# Minimum clamp on-time set by residual charge: limits and scaling

## Model and result

I treat the source as a capacitor $C_H$, precharged to $V_0$, discharging through $R_H$ into a supply rail of capacitance $C_{dd}$. All voltages are referred to ground. My premises are:

- The rail starts at $V_c$, and the clamp holds it there for $0<t<t_{on}$.
- After $t_{on}$ the clamp carries no current, and nothing else feeds or drains the rail.
- All elements are constant, and $V_c<V_m$, $V_c<V_0$, where $V_m$ is the rail limit.

While the clamp is on, $R_HC_H\,\dot v_H=-(v_H-V_c)$, so with $\tau=R_HC_H$

$$v_H(t_{on})=V_c+(V_0-V_c)e^{-t_{on}/\tau}.$$

After turn-off, the current through $R_H$ decays with time constant $R_HC_HC_{dd}/(C_H+C_{dd})$ and keeps its sign. The rail therefore rises monotonically towards the voltage fixed by charge conservation:

$$V_f=\frac{C_Hv_H(t_{on})+C_{dd}V_c}{C_H+C_{dd}}=V_c+\frac{C_H}{C_H+C_{dd}}(V_0-V_c)e^{-t_{on}/\tau}.$$

At any finite time the rail is below $V_f$, so $V_f\le V_m$ is sufficient and necessary for it to stay below $V_m$. This gives

$$t_{min}=\tau\max\left[0,\ \ln\frac{C_H(V_0-V_c)}{(C_H+C_{dd})(V_m-V_c)}\right].$$

A nonpositive logarithm means that this residual-charge criterion sets no minimum.

## Dimensional analysis

Seven quantities enter: $t_{min},R_H,C_H,C_{dd},V_0,V_c,V_m$. Time, voltage and charge are three independent dimensions, which leaves four dimensionless groups. The circuit equations contain voltage differences alone, so a common shift of all voltages changes nothing and removes one more group. I keep

$$\theta=\frac{t_{min}}{\tau},\qquad a=\frac{C_{dd}}{C_H},\qquad u=\frac{V_0-V_c}{V_m-V_c},$$

and the result becomes $\theta=\max[0,\ln(u/(1+a))]$. The boundary between "no minimum" and "a minimum" is $u=1+a$. Below, I vary one parameter at a time and expand on the side where $\theta>0$.

## Regimes of each parameter

**Resistance $R_H$.** $t_{min}$ is proportional to $R_H$ at both small and large values, with no correction. The boundary $u=1+a$ does not contain $R_H$.

**Rail capacitance $C_{dd}$.** For a light rail, $a\ll1$,
$$\theta=\ln u-a+\tfrac12a^2+\dots$$
For a heavy rail with $1\ll a<u-1$,
$$\theta=\ln\frac ua-\frac1a+\dots$$
The leading terms meet at $a=1$, so this crossover lies at $C_{dd}=C_H$. There the full logarithm is lower than either by $\ln2$.

The minimum vanishes at $C_{dd}^*=(u-1)C_H$, for $u>1$. Just below, with $C_{dd}=C_{dd}^*(1-\varepsilon)$ and $k=1-1/u$,
$$\theta=-\ln(1-k\varepsilon)=k\varepsilon+\tfrac12k^2\varepsilon^2+\dots$$

**Source capacitance $C_H$.** It acts twice, through $\tau$ and through the charge sharing. For $C_H\gg C_{dd}$,
$$t_{min}=R_HC_H\ln u-R_HC_{dd}+\frac{R_HC_{dd}^2}{2C_H}+\dots$$
The rail thus saves a fixed time $R_HC_{dd}$ at leading order. For $C_H\ll C_{dd}$, but above the threshold,
$$t_{min}=R_HC_H\left[\ln\frac{uC_H}{C_{dd}}-\frac{C_H}{C_{dd}}+\dots\right].$$
The threshold is $C_H^*=C_{dd}/(u-1)$. With $C_H=C_H^*(1+\delta)$,
$$t_{min}=R_HC_H^*\left[k\delta+\tfrac12k^2\delta^2+\dots\right].$$

**Source voltage $V_0$.** The threshold is $V_0^*=V_c+(1+a)(V_m-V_c)$. Setting $x=(V_0-V_0^*)/(V_0^*-V_c)$ gives $\theta=\ln(1+x)$, hence
$$\theta=x-\tfrac12x^2+\dots\quad(x\ll1),\qquad \theta=\ln x+\frac1x+\dots\quad(x\gg1).$$
I place the crossover from linear to logarithmic growth at $x=1$, where both expansion parameters equal one. In terms of $V_0$ itself, for $V_0\gg V_c$,
$$\theta=\ln\frac{V_0}{(1+a)(V_m-V_c)}-\frac{V_c}{V_0}+\dots$$

**Rail limit $V_m$.** Let $m=V_m-V_c$ and $m^*=(V_0-V_c)/(1+a)$. Then $\theta=\ln(m^*/m)$ for $m<m^*$, which diverges logarithmically as $m\to0$ and needs no correction in $m$. Near the upper end, $m=m^*(1-\varepsilon)$ gives $\theta=\varepsilon+\varepsilon^2/2+\dots$; for $m\ge m^*$ there is no minimum.

**Clamp voltage $V_c$.** For $V_0>(1+a)V_m$ and small $V_c$,
$$\theta=\ln\frac{V_0}{(1+a)V_m}+V_c\left(\frac1{V_m}-\frac1{V_0}\right)+\dots$$
As $V_c\to V_m$,
$$\theta=\ln\frac{V_0-V_m}{(1+a)m}+\frac{m}{V_0-V_m}+\dots$$
The leading terms meet at $V_c=V_m^2/V_0$. A high source voltage therefore moves this crossover towards zero.

## Numbers for the interface chip

The source is charged to 8 kV and the chip has a 5 V supply, disconnected during the event. I assume a model network with $C_H=$ 100 pF, $R_H=$ 1500 Ω and $C_{dd}=$ 1 nF. I also assume $V_c=$ 6 V and $V_m=$ 9 V. The supply level does not enter the formula; the assumed clamp level lies above it.

These inputs give $\tau=$ 150 ns, $a=$ 10 and $u=$ 2660. Hence $\theta=$ 5.49 and

$$t_{min}=823\ \text{ns}.$$

The heavy-rail form $\ln(u/a)-1/a$ gives $\theta=$ 5.49. The boundaries, each found with the other parameters fixed, are:

| Parameter varied | Value in the model | Boundary | A minimum exists |
|---|---|---|---|
| $C_{dd}$ | 1 nF | 266 nF | below it |
| $C_H$ | 100 pF | 0.375 pF | above it |
| $V_0$ | 8000 V | 39 V | above it |
| $V_m$ | 9 V | 733 V | below it |

The linear-to-logarithmic crossover in source voltage is at 72 V, and the two leading forms in clamp voltage meet at 0.0101 V.

The minimum on-time leaves the light-rail level as $C_{dd}$ grows, joins the heavy-rail form and reaches zero at $C_{dd}^*=$ 266 nF. The two leading forms cross at $C_{dd}=C_H$, where the full result lies below both. Plotted is $t_{min}$ against $C_{dd}$, with $R_H=$ 1500 Ω, $C_H=$ 100 pF, $V_0=$ 8 kV, $V_c=$ 6 V and $V_m=$ 9 V held fixed.

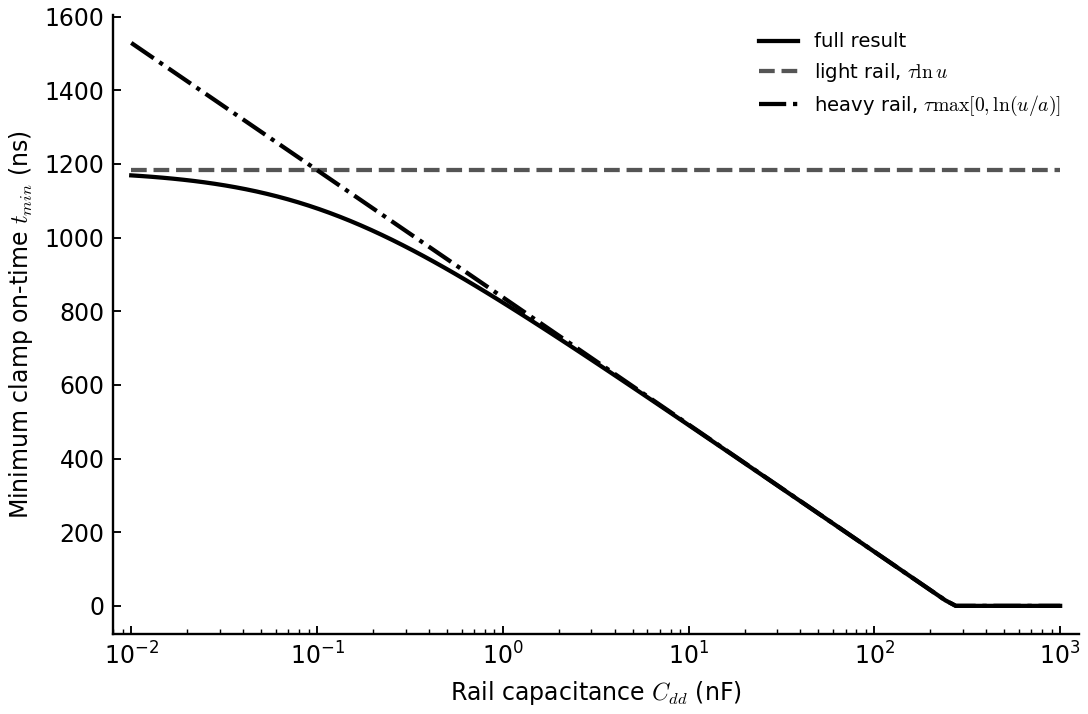

The boundary $V_0^*$ has a second meaning: it is the largest voltage that may remain on $C_H$ at turn-off. The corresponding excess charge on $C_H$, relative to $V_c$, is $(C_H+C_{dd})m=$ 3.30 nC, against 799 nC at the start.

## Which parameter moves the result

For $\theta>0$, I differentiate to get the logarithmic sensitivities $S_p=\partial\ln t_{min}/\partial\ln p$:

| $p$ | $S_p$ | Value |
|---|---|---|
| $R_H$ | $1$ | 1 |
| $C_H$ | $1+a/[(1+a)\theta]$ | 1.17 |
| $C_{dd}$ | $-a/[(1+a)\theta]$ | −0.166 |
| $V_0$ | $V_0/[(V_0-V_c)\theta]$ | 0.182 |
| $V_m$ | $-V_m/(m\theta)$ | −0.546 |
| $V_c$ | $V_c[1/m-1/(V_0-V_c)]/\theta$ | 0.364 |

The two capacitance entries add to one, because scaling both capacitances scales $t_{min}$. The three voltage entries add to zero, because scaling all voltages leaves it unchanged. In this model the rail limit has the largest voltage sensitivity in magnitude. Halving the margin $m$ at fixed $V_c$ adds $\tau\ln2=$ 104 ns.

A clamp that turns off early leaves a final rail voltage

$$V_f=V_c+m\,e^{(t_{min}-t_{on})/\tau}.$$

Each $\tau$ of missing on-time multiplies the excess over $V_c$ by $e$. With half of $t_{min}$, the model rail tends to 52.7 V instead of 9 V.